# Appendix A. Mass-ratio threshold for acoustic–acoustic–optical scattering in a diatomic chain

In an acoustic–acoustic–optical (aao) process, two acoustic phonons merge into one optical phonon, or one optical phonon splits into two acoustic phonons. This appendix derives the mass ratios at which the process is frozen out in a chain of alternating masses $M>m$ joined by equal springs. Energy conservation by itself forbids the process for $M/m>4$. Energy and crystal momentum together forbid it for $M/m>3$. The second threshold is sharp: the process takes place at each mass ratio between 1 and 3.

## A.1 Premises and conventions

1. **Geometry.** The chain has $N$ cells of length $a$ and periodic boundary conditions. Cell $n$ holds an atom of mass $M$ at $na$ and an atom of mass $m$ at $(n+\tfrac12)a$. Their displacements along the chain are $x_n$ and $y_n$. The mass ratio is $r=M/m>1$. The limit $N\to\infty$ is taken, so that the wave number becomes continuous.

2. **Forces.** Each atom is bonded to its two nearest neighbours. The two bonds of cell $n$ are stretched by $\xi_n=y_n-x_n$ and $\eta_n=x_{n+1}-y_n$. A bond stretched by $\xi$ stores the energy $\tfrac12\kappa\xi^2+\tfrac16\Lambda\xi^3$, with the same $\kappa>0$ and the same $\Lambda\neq0$ for all bonds.

3. **Scattering.** Phonons are the quanta of the normal modes of the harmonic part of the energy, and they have sharp frequencies. The cubic part is a perturbation whose transition rates follow from Fermi's golden rule, with the matrix element taken to first order in $\Lambda$.

A mode of wave number $q$ is labelled by the phase $\theta=qa$, and the first Brillouin zone is $-\pi<\theta\le\pi$. We abbreviate

$$s=\sin(\theta/2),\qquad c=\cos(\theta/2),$$

and a subscript on $s$ or $c$ refers to the phonon with that subscript. The aao channel is called *frozen out* if its golden-rule rate vanishes for arbitrary phonon occupations, and hence at any temperature. Otherwise it is called *open*.

## A.2 The two branches

The harmonic part of the bond energy gives the equations of motion

$$M\ddot x_n=\kappa(y_n+y_{n-1}-2x_n),\qquad m\ddot y_n=\kappa(x_n+x_{n+1}-2y_n).$$

We insert the travelling wave

$$x_n=X\,e^{i\theta n-i\omega t},\qquad y_n=Y\,e^{i\theta(n+1/2)-i\omega t}.$$

The periodic boundary conditions make $\theta$ a multiple of $2\pi/N$. Replacing $\theta$ by $\theta+2\pi$ and $Y$ by $-Y$ leaves the displacements unchanged, so labels that differ by $2\pi$ describe the same mode. With the frequency scale and reduced squared frequency

$$\omega_A=\sqrt{\frac{2\kappa}{M}},\qquad w=\frac{\omega^2}{\omega_A^2},$$

we have $M\omega^2/2\kappa=w$ and $m\omega^2/2\kappa=w/r$. The equations of motion become

$$(1-w)X=cY,\qquad \left(1-\frac wr\right)Y=cX. \tag{A1}$$

The coefficients are real, so $X$ and $Y$ can be chosen real. A nonzero solution requires the determinant to vanish. Since $c^2=1-s^2$, this condition has two equivalent forms:

$$(1-w)(r-w)=rc^2,\qquad w(1+r-w)=rs^2. \tag{A2}$$

The smaller root of this quadratic is the acoustic branch and the larger root is the optical branch:

$$w_{\mathrm a}(\theta)=\frac{1+r-\sqrt{(r-1)^2+4rc^2}}{2},\qquad w_{\mathrm o}(\theta)=\frac{1+r+\sqrt{(r-1)^2+4rc^2}}{2}. \tag{A3}$$

The corresponding frequencies are $\omega_{\mathrm a}=\omega_A\sqrt{w_{\mathrm a}}$ and $\omega_{\mathrm o}=\omega_A\sqrt{w_{\mathrm o}}$. The sum and the product of the roots are

$$w_{\mathrm a}+w_{\mathrm o}=1+r,\qquad w_{\mathrm a}w_{\mathrm o}=rs^2. \tag{A4}$$

As $|\theta|$ grows from $0$ to $\pi$, the square root in (A3) falls monotonically from $r+1$ to $r-1$. Thus $w_{\mathrm a}$ rises from $0$ to $1$, while $w_{\mathrm o}$ falls from $1+r$ to $r$. The bands are

$$0\le\omega_{\mathrm a}\le\omega_A,\qquad \omega_O\le\omega_{\mathrm o}\le\omega_\Gamma, \tag{A5}$$

with

$$\omega_O=\sqrt r\,\omega_A=\sqrt{\frac{2\kappa}{m}},\qquad \omega_\Gamma=\sqrt{1+r}\,\omega_A=\sqrt{2\kappa\left(\frac1M+\frac1m\right)}.$$

The highest acoustic frequency $\omega_A$ and the lowest optical frequency $\omega_O$ both lie at the zone boundary. The highest optical frequency $\omega_\Gamma$ lies at the zone centre. Because $r>1$, the bands are separated by a gap of width $(\sqrt r-1)\,\omega_A$.

## A.3 Selection rules

The perturbation is

$$H_3=\frac{\Lambda}{6}\sum_n\left(\xi_n^3+\eta_n^3\right).$$

For a single mode with real $X$ and $Y$, and with the time factor left out, the bond stretches are

$$\xi_n=B\,e^{i\theta(n+1/2)},\qquad \eta_n=-B^*e^{i\theta(n+1/2)},\qquad B=Y-Xe^{-i\theta/2}. \tag{A6}$$

On quantisation, each mode contributes to the stretch this pattern times its annihilation operator, plus the Hermitian conjugate, with a positive normalisation factor. Consider the term of $H_3$ that annihilates acoustic phonons 1 and 2 and creates optical phonon 3. Apart from $\Lambda$ and positive factors, its coefficient is

$$\sum_n\left(\xi_{n,1}\,\xi_{n,2}\,\xi_{n,3}^*+\eta_{n,1}\,\eta_{n,2}\,\eta_{n,3}^*\right)=\left(B_1B_2B_3^*-B_1^*B_2^*B_3\right)\sum_n e^{i(\theta_1+\theta_2-\theta_3)(n+1/2)}.$$

The last sum is geometric, and it vanishes unless

$$\theta_3=\theta_1+\theta_2\pmod{2\pi}. \tag{A7}$$

This is the conservation of crystal momentum. With $\theta_1$ and $\theta_2$ in the first zone, the process is *normal* if their sum also lies in that zone and *umklapp* if it does not. Since labels differing by $2\pi$ describe the same mode, we set $\theta_3=\theta_1+\theta_2$ without reducing it to the first zone, which covers both kinds of process. The geometric sum then equals $N$, and the coefficient is $2iNC$ with the real coupling

$$C=\operatorname{Im}\left(B_1B_2B_3^*\right). \tag{A8}$$

By the golden rule, the rate of merging is proportional to $\Lambda^2C^2\,\delta(\omega_1+\omega_2-\omega_3)$, multiplied by occupation factors. The delta function imposes energy conservation,

$$\omega_{\mathrm a}(\theta_1)+\omega_{\mathrm a}(\theta_2)=\omega_{\mathrm o}(\theta_3). \tag{A9}$$

A pair $(\theta_1,\theta_2)$ that satisfies (A7) and (A9) is called *resonant*. The splitting of an optical phonon comes from the Hermitian conjugate term, so it has the same resonant pairs and the same $C^2$.

The remaining terms of $H_3$ with two acoustic modes and one optical mode cannot conserve energy. Those that create or annihilate all three phonons change the energy by a nonzero amount. Those that turn an acoustic and an optical phonon into one acoustic phonon, or the reverse, need an acoustic frequency at least as high as an optical one, which the gap excludes. The channel is therefore frozen out if no resonant pair has $C\ne0$.

## A.4 The bound from energy conservation

By (A5), the left side of (A9) is at most $2\omega_A$ and the right side is at least $\omega_O$. Equation (A9) has no solution if $\omega_O>2\omega_A$. As $\omega_O/\omega_A=\sqrt r$, this gives a sufficient condition for freezing out:

$$\frac Mm>4. \tag{A10}$$

For $r\le4$, energy conservation still excludes part of the acoustic branch. The partner phonon supplies at most $\omega_A$, so each acoustic phonon in an aao process must have

$$\omega_{\mathrm a}\ge\omega_O-\omega_A=(\sqrt r-1)\,\omega_A. \tag{A11}$$

At this limit $w=(\sqrt r-1)^2$ and $1+r-w=2\sqrt r$. The second form of (A2) then shows that acoustic modes with $|\theta|<\theta_{\mathrm{gap}}$ take no part, where

$$\sin^2\frac{\theta_{\mathrm{gap}}}{2}=\frac{2(\sqrt r-1)^2}{\sqrt r}. \tag{A12}$$

The modes are evenly spaced in $\theta$, so these make up the fraction $\theta_{\mathrm{gap}}/\pi$ of the branch. The fraction reaches 1 at $r=4$.

Condition (A10) makes no use of (A7). At $r=4$, energy conservation requires all three phonons to lie at the zone boundary. Two zone-boundary phonons, however, have $\theta_1+\theta_2=2\pi$, which puts the optical phonon at the zone centre, with frequency $\omega_\Gamma$ instead of $\omega_O$. The channel is thus already frozen out at $r=4$, and the threshold has to be found from both conservation laws together.

## A.5 The bound from energy and crystal momentum

Define the mismatch

$$D(\theta_1,\theta_2)=w_{\mathrm o}(\theta_1+\theta_2)-\left[\sqrt{w_{\mathrm a}(\theta_1)}+\sqrt{w_{\mathrm a}(\theta_2)}\right]^2. \tag{A13}$$

Frequencies are not negative, so a pair is resonant if and only if $D=0$. We find the minimum of $D$ over all pairs in four steps.

**Step 1: eliminate the optical branch.** The sum rule in (A4) gives

$$D=1+r-w_{\mathrm a}(\theta_3)-\left[\sqrt{w_{\mathrm a}(\theta_1)}+\sqrt{w_{\mathrm a}(\theta_2)}\right]^2.$$

**Step 2: bound the acoustic branch.** The product rule in (A4), together with $w_{\mathrm o}\ge r$, gives

$$w_{\mathrm a}(\theta)=\frac{rs^2}{w_{\mathrm o}(\theta)}\le s^2.$$

Applying this at $\theta_1$, $\theta_2$ and $\theta_3$ yields

$$D\ge1+r-s_3^2-\left(|s_1|+|s_2|\right)^2.$$

**Step 3: use crystal momentum.** Since $\theta_3=\theta_1+\theta_2$, the addition theorem gives $s_3=s_1c_2+c_1s_2$. Therefore

$$|s_3|\le|s_1||c_2|+|c_1||s_2|\le|c_1|+|c_2|.$$

**Step 4: add the squares.** From $s_1^2+c_1^2=s_2^2+c_2^2=1$ it follows that

$$\left(|s_1|+|s_2|\right)^2+\left(|c_1|+|c_2|\right)^2=4-\left(|s_1|-|s_2|\right)^2-\left(|c_1|-|c_2|\right)^2\le4.$$

Steps 2 to 4 combine to $D\ge r-3$. This bound is attained at $\theta_1=\theta_2=\pi$, where both acoustic roots equal 1 and $w_{\mathrm o}(2\pi)=1+r$. Hence

$$\min_{\theta_1,\theta_2}D=D(\pi,\pi)=r-3. \tag{A14}$$

In terms of frequencies, every pair obeys

$$\omega_{\mathrm o}^2(\theta_1+\theta_2)-\left[\omega_{\mathrm a}(\theta_1)+\omega_{\mathrm a}(\theta_2)\right]^2\ge2\kappa\left(\frac1m-\frac3M\right).$$

For $r>3$ the right side is positive, and no pair is resonant. The condition $r>3$ is the same as $\omega_\Gamma>2\omega_A$. Once crystal momentum is included, twice the highest acoustic frequency is thus to be compared with the *highest* optical frequency.

At $r=3$, a resonant pair must turn every inequality above into an equality. Step 4 then requires $|s_1|=|s_2|$ and $|c_1|=|c_2|$. Step 3 requires $|s_1||c_1|=|c_1|$, which forces $c_1=c_2=0$. The single resonant pair is therefore $(\pi,\pi)$. There, (A1) gives $Y=0$ for the acoustic modes, so by (A6) $B_1$ and $B_2$ are imaginary. At $\theta_3=2\pi$, $B_3=Y+X$ is real. The product $B_1B_2B_3^*$ is real, and $C=0$. The channel is frozen out at $r=3$ as well.

## A.6 The channel is open for $1<r<3$

To prove that the threshold cannot be lowered, we construct a resonant pair for each $r$ in this interval and show that its coupling is nonzero.

### A resonant pair

Take two acoustic phonons of equal phase, $\theta_1=\theta_2=\theta$ with $0<\theta<\pi$, and write $w=w_{\mathrm a}(\theta)$. Resonance means that $4w$ is the optical root at the phase $2\theta$. There the second form of (A2) reads

$$4w(1+r-4w)=r\sin^2\theta=4rs^2c^2.$$

We substitute $s^2$ and $c^2$ from (A2) and multiply by $r/4w$ to obtain

$$r(1+r-4w)-(1+r-w)(1-w)(r-w)=0.$$

On expansion, the terms free of $w$ cancel, and the left side factorises:

$$w\left[(1+r-w)^2-3r\right]=0.$$

Both $w$ and $1+r-w$ are positive, so one root remains. With $g=\sqrt{3r}$, which runs from $\sqrt3$ to $3$ on the interval considered, it is

$$w_*=1+r-\sqrt{3r}=1-g+\frac{g^2}{3}. \tag{A15}$$

This root satisfies

$$w_*=\frac14+\frac13\left(g-\frac32\right)^2,\qquad 1-w_*=\frac{g(3-g)}{3},\qquad 4w_*-r=(g-2)^2.$$

The first two relations give $0<w_*<1$, so $w_*$ lies in the acoustic band. The third gives $4w_*\ge r$, so the root $4w_*$ at the doubled phase belongs to the optical branch. The pair is resonant. Its phase $\theta_*$ follows from (A2), with $r-w_*=g-1$:

$$\sin^2\frac{\theta_*}{2}=\frac{3w_*}{g},\qquad \cos^2\frac{\theta_*}{2}=\frac{(3-g)(g-1)}{g},\qquad \cos\theta_*=-\frac{(2g-3)(g-2)}{g}. \tag{A16}$$

Since $2g-3>0$, the phase $\theta_*$ exceeds $\pi/2$ when $g>2$. This process is therefore umklapp for $4/3<r<3$. As $r\to3$, $\theta_*$ tends to $\pi$, the location of the minimum (A14).

### Its coupling

Choose $Y=1$ for each mode. The second equation of (A1) gives $X=(1-w/r)/c$, and (A6) becomes

$$rB=w+i(r-w)\tan\frac\theta2.$$

Write $\tau=\tan(\theta_*/2)>0$. From (A16),

$$\tau^2=\frac{3w_*}{(3-g)(g-1)},\qquad \tan\theta_*=-\frac{2\tau(3-g)(g-1)}{(2g-3)(g-2)}.$$

The acoustic modes have the root $w_*$ at the phase $\theta_*$, and the optical mode has the root $4w_*$ at $2\theta_*$. Thus

$$rB_1=rB_2=w_*+i(g-1)\tau,\qquad rB_3=4w_*+i\,\frac{2\tau(g-1)(g-2)(3-g)}{2g-3}.$$

At $g=2$, where $\tan\theta_*$ diverges, the optical mode lies at the zone boundary and has $X=0$ and $B_3=1$, in agreement with this expression. The coupling (A8) now follows from

$$r^3C=8w_*^2(g-1)\tau-\left[w_*^2-(g-1)^2\tau^2\right]\operatorname{Im}(rB_3).$$

Inserting $\tau^2$ turns the square bracket into $w_*[(3-g)w_*-3(g-1)]/(3-g)$, so that

$$r^3C=\frac{2w_*\tau(g-1)}{2g-3}\left[4w_*(2g-3)-(g-2)\bigl((3-g)w_*-3(g-1)\bigr)\right].$$

By (A15), the new bracket equals $g^2(g^2-3)/3=3r(r-1)$. The result is

$$C=\frac{6(r-1)(g-1)\,w_*\tau}{r^2(2g-3)}. \tag{A17}$$

Each factor is positive for $1<r<3$, so $C\neq0$.

Along the diagonal $\theta_1=\theta_2$, the mismatch goes from $D(0,0)=1+r>0$ to $D(\pi,\pi)=r-3<0$, and it changes sign at its single zero $\theta_*$. By continuity, it also changes sign near this point on neighbouring lines of constant $\theta_1-\theta_2$, and $C$ stays nonzero there. A continuous family of resonant pairs therefore contributes to the rate, and the channel is open.

How does the resonant pair disappear as the mass ratio grows? The figure shows the mismatch $D(\theta,\theta)$ along the diagonal for $r=3/2$, for the silicon carbide (SiC) masses of Section A.8 ($r$ = 2.34), and for $r=3$ and $r=4$. Each curve ends at its minimum $r-3$, so the zero $\theta_*$ moves towards the zone boundary as $r$ approaches 3, the curve for $r=3$ only touches zero at $\theta=\pi$, and the curve for $r=4$ stays positive.

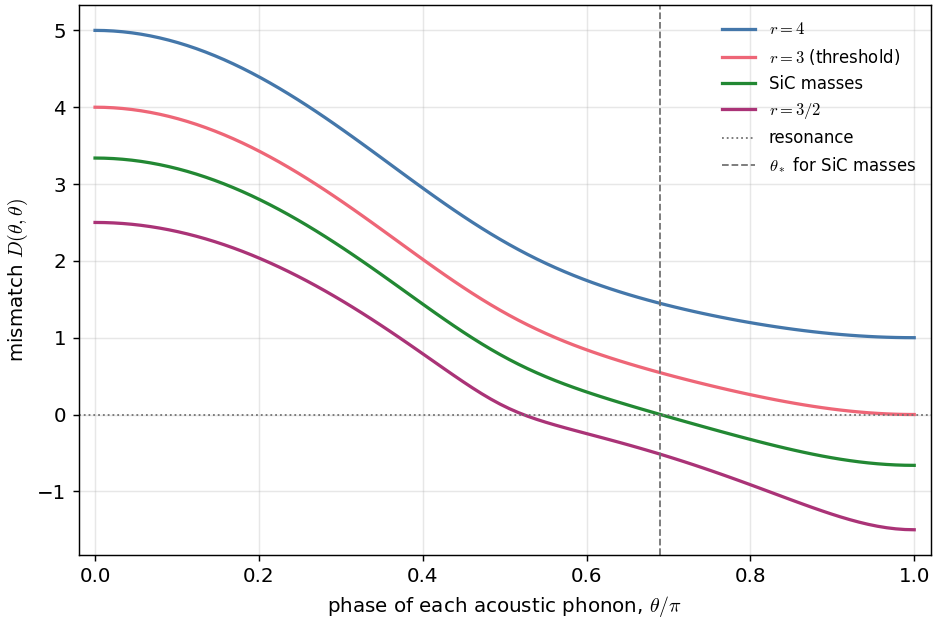

### Its effect on the heat current

A phonon of group velocity $v=a\,d\omega/d\theta$ contributes $\hbar\omega v/Na$ to the energy current of the chain. Differentiating the second form of (A2) gives $(1+r-2w)\,dw/d\theta=\tfrac12r\sin\theta$. On either branch, therefore,

$$v=\frac{a\,\omega_A\,r\sin\theta}{4\sqrt w\,(1+r-2w)}.$$

The merging of two phonons at $\theta_*$ conserves their energy, so it multiplies the current they carry by the ratio of the final to the initial group velocity:

$$\frac{v_{\mathrm o}(2\theta_*)}{v_{\mathrm a}(\theta_*)}=\frac{1+r-2w_*}{1+r-8w_*}\,\cos\theta_*. \tag{A18}$$

## A.7 Result

For an infinite chain with identical nearest-neighbour bonds and sharp phonon frequencies, and with the cubic matrix element taken to first order,

$$\boxed{\text{the aao channel is frozen out if and only if }\ M/m\ge3.} \tag{A19}$$

The threshold is independent of $\kappa$, $\Lambda$, $a$ and the temperature. The four cases are as follows.

| Mass ratio | Energy conservation alone | Energy and crystal momentum | Channel |
|---|---|---|---|
| $1<M/m<3$ | can be satisfied | resonant pairs with nonzero coupling | open |
| $M/m=3$ | can be satisfied | one resonant pair, with zero coupling | frozen out |
| $3<M/m\le4$ | can be satisfied | no resonant pair | frozen out |
| $M/m>4$ | cannot be satisfied | no resonant pair | frozen out |

## A.8 Illustration: a chain with the masses of silicon carbide

Take $M$ = 28.085 amu for silicon and $m$ = 12.011 amu for carbon, so that $r$ = 2.34. The spring constant $\kappa$ = 200 N/m is an assumed parameter, and all results below are those of the model chain. The frequencies scale as $\sqrt\kappa$, while the phases and ratios depend on $r$ alone.

| Quantity | Expression | Value |
|---|---|---|
| Highest acoustic frequency | $\omega_A/2\pi$ | 14.7 THz |
| Lowest optical frequency | $\omega_O/2\pi$ | 22.5 THz |
| Highest optical frequency | $\omega_\Gamma/2\pi$ | 26.9 THz |
| Twice the highest acoustic frequency | $2\omega_A/2\pi$ | 29.5 THz |
| Band gap | $(\omega_O-\omega_A)/2\pi$ | 7.80 THz |

Twice the highest acoustic frequency exceeds both edges of the optical band, and the minimum mismatch (A14) is negative, $r-3$ = −0.662. The aao channel of this chain is open. By (A11) and (A12), acoustic phonons below 7.80 THz nevertheless take no part in it, and they make up 41.4 % of the acoustic modes.

For the resonant pair of equal phases, (A15) and (A16) give $w_*$ = 0.690 and $\theta_*/\pi$ = 0.690. Two acoustic phonons of 12.24 THz merge into one optical phonon of 24.48 THz, with an energy of 101 meV. The sum of their phases, $2\theta_*/\pi$ = 1.38, lies outside the first zone and is equivalent to $\theta_3/\pi$ = −0.620, so the process is umklapp. Its coupling (A17), in the normalisation $Y=1$, is $C$ = 1.37. By (A18), the optical phonon carries 0.506 times the energy current of the two acoustic phonons.

With the light mass held at that of carbon, the channel would be frozen out once the heavy mass reached $3m$ = 36.0 amu, which is 28.3 % above the mass of silicon. Energy conservation alone would forbid it for a heavy mass above $4m$ = 48.0 amu.